# A duty-cycle bound on the peak junction temperature under pulsed power

A junction is heated by a long train of equal pulses. Two readings of its thermal impedance curve, the steady resistance $R$ and the single-pulse value $Z(t_p)$, give a ceiling on the settled peak:

$$
Z_{pk} < D\,R+(1-D)\,Z(t_p).
$$

The proof compares the lowest point of a periodic temperature waveform with its mean. The sections below state the premises, prove the inequality, limit how much it can overestimate, and apply it to a model of a laser diode on an aluminium nitride submount.

## 1. Premises and conventions

**Heat.** $P(t)$ is the heat released at the junction. For a laser diode this is the electrical input power minus the emitted optical power.

**Temperature.** $\theta(t)$ is the junction temperature minus a fixed reference temperature. There are no other time-dependent heat sources.

**Linear thermal path with positive Foster terms.** The rise is a sum $\theta=\sum_i\theta_i$, finite or countably infinite, whose terms obey

$$
\tau_i\,\frac{d\theta_i}{dt}+\theta_i=R_i\,P(t),\qquad R_i>0,\quad \tau_i>0,\quad \sum_i R_i=R<\infty .
$$

The constants $R_i$ and $\tau_i$ depend neither on temperature nor on time.

**Single-pulse impedance.** If constant power $P_0$ is switched on at $t=0$ with every $\theta_i=0$, each equation has the solution $\theta_i=P_0R_i(1-e^{-t/\tau_i})$. Division of the sum by $P_0$ gives

$$
Z(t)=\sum_i R_i\left(1-e^{-t/\tau_i}\right).
$$

This function rises from zero towards $R$.

**Pulse train.** The heat equals $P_0$ during a time $t_p$ and zero for the rest of each period $T$. The duty is $D=t_p/T$, with $0<D<1$. The first pulse starts at $t=0$ with every $\theta_i=0$.

**Settled peak impedance.** $Z_{pk}$ is the highest value of $\theta/P_0$ within one period after the start-up transient has died out.

For each term, two dimensionless times are useful:

$$
x_i=\frac{t_p}{\tau_i},\qquad y_i=\frac{T}{\tau_i}=\frac{x_i}{D}.
$$

## 2. The periodic waveform of one term

Take one Foster term and drop its index. Its scaled rise $r=\theta_i/(P_0R_i)$ obeys

$$
\tau\,\frac{dr}{dt}+r=g(t),
$$

where $g=1$ during a pulse and $g=0$ between pulses.

Look first for a solution that repeats every period. Let $u$ be its value at the start of a pulse and $w$ its value at the end of the pulse. During the pulse, the distance of $r$ from 1 shrinks by the factor $e^{-x}$:

$$
w=1-(1-u)\,e^{-x}.
$$

Between pulses $r$ decays towards zero for a scaled time $y-x$, and it must return to its starting value:

$$
u=w\,e^{-(y-x)} .
$$

Substitute the second equation into the first:

$$
w=1-e^{-x}+w\,e^{-y}.
$$

Solving for $w$, and then using $u=w\,e^{x-y}$, gives

$$
w=\frac{1-e^{-x}}{1-e^{-y}},\qquad
u=\frac{e^{x}-1}{e^{y}-1}.
$$

Because $0<x<y$, both values lie between 0 and 1.

### The cold start approaches this waveform from below

Call the periodic solution $r_{per}(t)$. The actual solution $r(t)$ starts from zero and has the same source $g(t)$. Their difference therefore obeys the source-free equation, and it equals $u$ at $t=0$. Hence

$$
r(t)=r_{per}(t)-u\,e^{-t/\tau}.
$$

Two facts follow. The actual rise stays below the periodic one at every finite time, and the difference tends to zero.

Both facts carry over to the full sum. The total difference divided by $P_0$ is $\sum_iR_iu_ie^{-t/\tau_i}$. Each term tends to zero and is no larger than $R_i$, and $\sum_iR_i$ converges. By dominated convergence the total difference tends to zero, even for infinitely many terms. The periodic waveform is therefore the settled one.

### The peak falls at the end of the pulse

During a pulse, each periodic term moves from $u_i<1$ towards 1, so it rises. Between pulses it decays towards zero, so it falls. Every term has its minimum at the start of the pulse and its maximum at the end. Since all maxima fall at the same instant and all $R_i$ are positive, the sum has its maximum there too:

$$
Z_{pk}=\sum_iR_iw_i=\sum_i R_i\,\frac{1-e^{-t_p/\tau_i}}{1-e^{-T/\tau_i}} .
$$

This expression needs every $R_i$ and $\tau_i$. The bound will replace it by two readings.

## 3. The mean of the waveform

Integrate the equation for $r_{per}$ over one period:

$$
\tau\left[r_{per}(T)-r_{per}(0)\right]+\int_0^T r_{per}\,dt=\int_0^T g\,dt=t_p .
$$

The bracket vanishes because the waveform repeats. Division by $T$ gives the mean:

$$
\frac1T\int_0^T r_{per}\,dt=\frac{t_p}{T}=D .
$$

The mean does not depend on the time constant. A continuous waveform that is not constant has its mean strictly between its minimum and its maximum. The minimum is $u$ and the maximum is $w$, so

$$
u<D<w .
$$

The left inequality carries the upper bound. At the start of a pulse, every Foster term is cooler than its own time average.

The same inequality can be confirmed by a power series. With $y=x/D$, the statement $u<D$ is equivalent to $D(e^{x/D}-1)-(e^x-1)>0$. Expanding both exponentials gives

$$
D\left(e^{x/D}-1\right)-\left(e^{x}-1\right)
=\sum_{j=2}^{\infty}\frac{x^j}{j!}\left(D^{1-j}-1\right).
$$

The terms with $j=1$ cancel. Every remaining term is positive because $0<D<1$ and $x>0$.

## 4. The upper bound

Return to the relation for the heated part of the period:

$$
w_i=1-(1-u_i)\,e^{-x_i}.
$$

Its right side increases with $u_i$. Replacing $u_i$ by the larger number $D$ therefore gives

$$
w_i<1-(1-D)\,e^{-x_i}
= D+(1-D)\left(1-e^{-x_i}\right).
$$

Multiply by $R_i$, which preserves the inequality because $R_i>0$, and sum over all terms:

$$
\sum_iR_iw_i
< D\sum_iR_i+(1-D)\sum_iR_i\left(1-e^{-t_p/\tau_i}\right).
$$

The left side is $Z_{pk}$. The first sum on the right is $R$ and the second is $Z(t_p)$. With $B$ as the name of the bound,

$$
\boxed{\,Z_{pk}<B,\qquad B=D\,R+(1-D)\,Z(t_p)\,}
$$

for every $t_p>0$ and $0<D<1$. At continuous power, $D=1$, both sides equal $R$.

The positive sign of the Foster terms matters at the multiplication step. A term with negative $R_i$ would reverse its own inequality, and the termwise proof would no longer fix the sign of the sum.

### What the formula replaces

Suppose that the mean heat $DP_0$ has acted long enough to reach a steady state. The junction rise is then $DRP_0$. Now raise the heat to $P_0$ for a time $t_p$. The increase in heat is $(1-D)P_0$, so by superposition the final rise is

$$
P_0\left[D\,R+(1-D)\,Z(t_p)\right]=P_0B .
$$

The formula thus replaces the past pulses by their mean heat. In the real train an unheated interval comes just before each pulse, and each term starts from $u_i$ instead of $D$. That lower start makes the formula an upper bound.

## 5. How much the bound can overestimate

Subtract the exact expression for $w_i$ from its bound and sum:

$$
B-Z_{pk}=\sum_iR_i\,e^{-x_i}\,(D-u_i).
$$

Each term is positive. Its size depends on two factors: $e^{-x_i}$, the memory of the starting state that survives the pulse, and $D-u_i$, the error in that starting state.

For one term at fixed $D$, the difference vanishes at both ends of the time scale. As $x\to0$, the ratio $u=(e^x-1)/(e^{x/D}-1)$ tends to $D$. As $x\to\infty$, the factor $e^{-x}$ tends to zero. The overestimate therefore comes from time constants between these limits.

Two lower limits on the peak need no Foster fit. First, $w_i>D$ from Section 3 gives $Z_{pk}>DR$. Second, the denominator $1-e^{-y_i}$ is smaller than 1, so $w_i>1-e^{-x_i}$ and $Z_{pk}>Z(t_p)$. Together with the upper bound,

$$
\max\left[D\,R,\;Z(t_p)\right]<Z_{pk}<D\,R+(1-D)\,Z(t_p).
$$

The same two lower limits restrict the relative overestimate. Insert $DR<Z_{pk}$ and $Z(t_p)<Z_{pk}$ into the definition of $B$:

$$
B<Z_{pk}+(1-D)\,Z_{pk}=(2-D)\,Z_{pk}.
$$

So the bound exceeds the settled peak by less than the factor $2-D$, whatever the positive Foster terms are.

## 6. Consequences for design

**Every pulse is covered.** Section 2 showed that a cold start stays below the settled waveform. The rise $P_0B$ therefore also bounds every pulse of a finite burst that starts at the reference temperature.

**A permitted pulse heat follows directly.** If the junction rise must stay below $\Delta T_{max}$, the choice

$$
P_0\le\frac{\Delta T_{max}}{B}
$$

is sufficient, because $P_0Z_{pk}<P_0B\le\Delta T_{max}$.

**The largest pulse length and duty cover smaller ones.** Write the bound as

$$
B=R-(1-D)\left[R-Z(t_p)\right].
$$

The bracket is positive and shrinks as $t_p$ grows, while $1-D$ shrinks as $D$ grows. Thus $B$ increases with both quantities. Its value at the longest pulse and the highest duty bounds every periodic train with smaller fixed values.

**High readings keep the bound valid.** Both coefficients, $D$ and $1-D$, are positive. If $R$ and $Z(t_p)$ are replaced by upper limits of their measurement intervals, the calculated $B$ can only increase.

## 7. Illustration: laser diode on an AlN submount

### The model and its Foster terms

The submount is a slab of thickness $d$ and area $A$. The diode delivers its heat uniformly over the whole top face, $z=0$. The side faces are insulated, and the bottom face, $z=d$, stays at the reference temperature. The junction is assigned the temperature of the top face. The diode and its joint store no heat and add no resistance in this model.

Let $\kappa$ be the thermal conductivity and $c_v$ the heat capacity per volume, both constant. For a heat step $P_0$ the temperature rise $\Theta(z,t)$ obeys

$$
c_v\frac{\partial\Theta}{\partial t}=\kappa\frac{\partial^2\Theta}{\partial z^2},\qquad
-\kappa\frac{\partial\Theta}{\partial z}\bigg|_{z=0}=\frac{P_0}{A},\qquad
\Theta(d,t)=0,\qquad \Theta(z,0)=0 .
$$

The steady solution is $P_0(d-z)/(\kappa A)$, so $R=d/(\kappa A)$. The deviation from it has zero slope at $z=0$ and vanishes at $z=d$. The functions $\cos(\lambda_nz)$ with

$$
\lambda_n=\frac{(2n+1)\pi}{2d},\qquad n=0,1,2,\ldots
$$

meet both conditions and form a complete orthogonal set by Sturm–Liouville theory. Therefore

$$
\Theta=\frac{P_0(d-z)}{\kappa A}-\sum_{n=0}^{\infty}a_n\cos(\lambda_nz)\,e^{-t/\tau_n},
\qquad \tau_n=\frac{c_v}{\kappa\lambda_n^2}.
$$

The initial condition and $\int_0^d\cos^2(\lambda_nz)\,dz=d/2$ fix the coefficients. Integration by parts with $\cos(\lambda_nd)=0$ gives

$$
a_n=\frac{2P_0}{\kappa A d}\int_0^d(d-z)\cos(\lambda_nz)\,dz
=\frac{2P_0}{\kappa A d\,\lambda_n^2}.
$$

At the top face the Foster terms are consequently

$$
R_n=\frac{a_n}{P_0}=\frac{8R}{(2n+1)^2\pi^2}>0,
\qquad
\tau_n=\frac{\tau_0}{(2n+1)^2},
\qquad
\tau_0=\frac{4c_vd^2}{\pi^2\kappa}.
$$

Since $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, these terms add up to $R$. All premises of the bound are met.

### Numbers

The compiled thermal conductivity of wurtzite AlN at 300 K is 285 W/(m K) (Ioffe Institute). The volumetric heat capacity is an assumed model parameter, 2.4 J/(cm³ K). The submount has $d=$ 0.3 mm and $A=$ 1 mm². The diode releases 10 W of heat during pulses of 0.1 ms at a duty of 20 percent. The period is 0.500 ms.

The slowest time constant is $\tau_0=$ 0.307 ms, so $x_0=t_p/\tau_0=$ 0.326. With $x_n=(2n+1)^2x_0$ and $y_n=x_n/D$, the single-pulse value and the settled peak are

$$
Z(t_p)=R-\sum_nR_n\,e^{-x_n},\qquad
Z_{pk}=R-\sum_nR_n\,\frac{e^{-x_n}-e^{-y_n}}{1-e^{-y_n}} .
$$

The sums are taken from $n=0$ to $n=12$. In both sums, each omitted term is at most $R_ne^{-x_n}$, so the omitted part is less than $R\,e^{-27^2x_0}$.

| Quantity | Impedance (K/W) | Rise at the pulse heat (K) |
|---|---:|---:|
| Mean level, $DR$ | 0.211 | 2.11 |
| Single pulse, $Z(t_p)$ | 0.431 | 4.31 |
| Settled peak, $Z_{pk}$ | 0.489 | 4.89 |
| Upper bound, $B$ | 0.556 | 5.56 |
| Continuous power, $R$ | 1.05 | 10.5 |

The settled peak lies above both lower limits and below $B$. The ratio $B/Z_{pk}$ is 1.14, compared with the general ceiling $2-D=$ 1.80. For this model, the two readings $R$ and $Z(t_p)$ thus guarantee a peak rise below 5.56 K without using the individual Foster terms.

The impedance of this submount is plotted against the pulse length $t_p$, with the duty held at 20 percent, so that the period grows in proportion to $t_p$. The settled peak stays below $B$ and above both lower limits, $DR$ and $Z(t_p)$. The gap between $B$ and $Z_{pk}$ is widest at intermediate pulse lengths and narrows towards both short and long pulses.

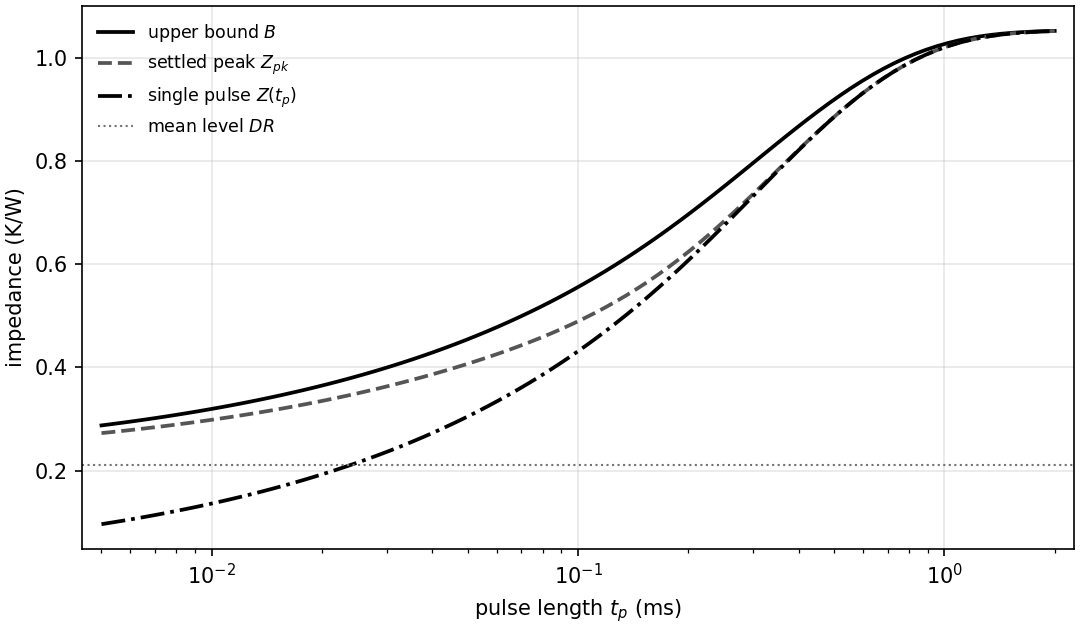

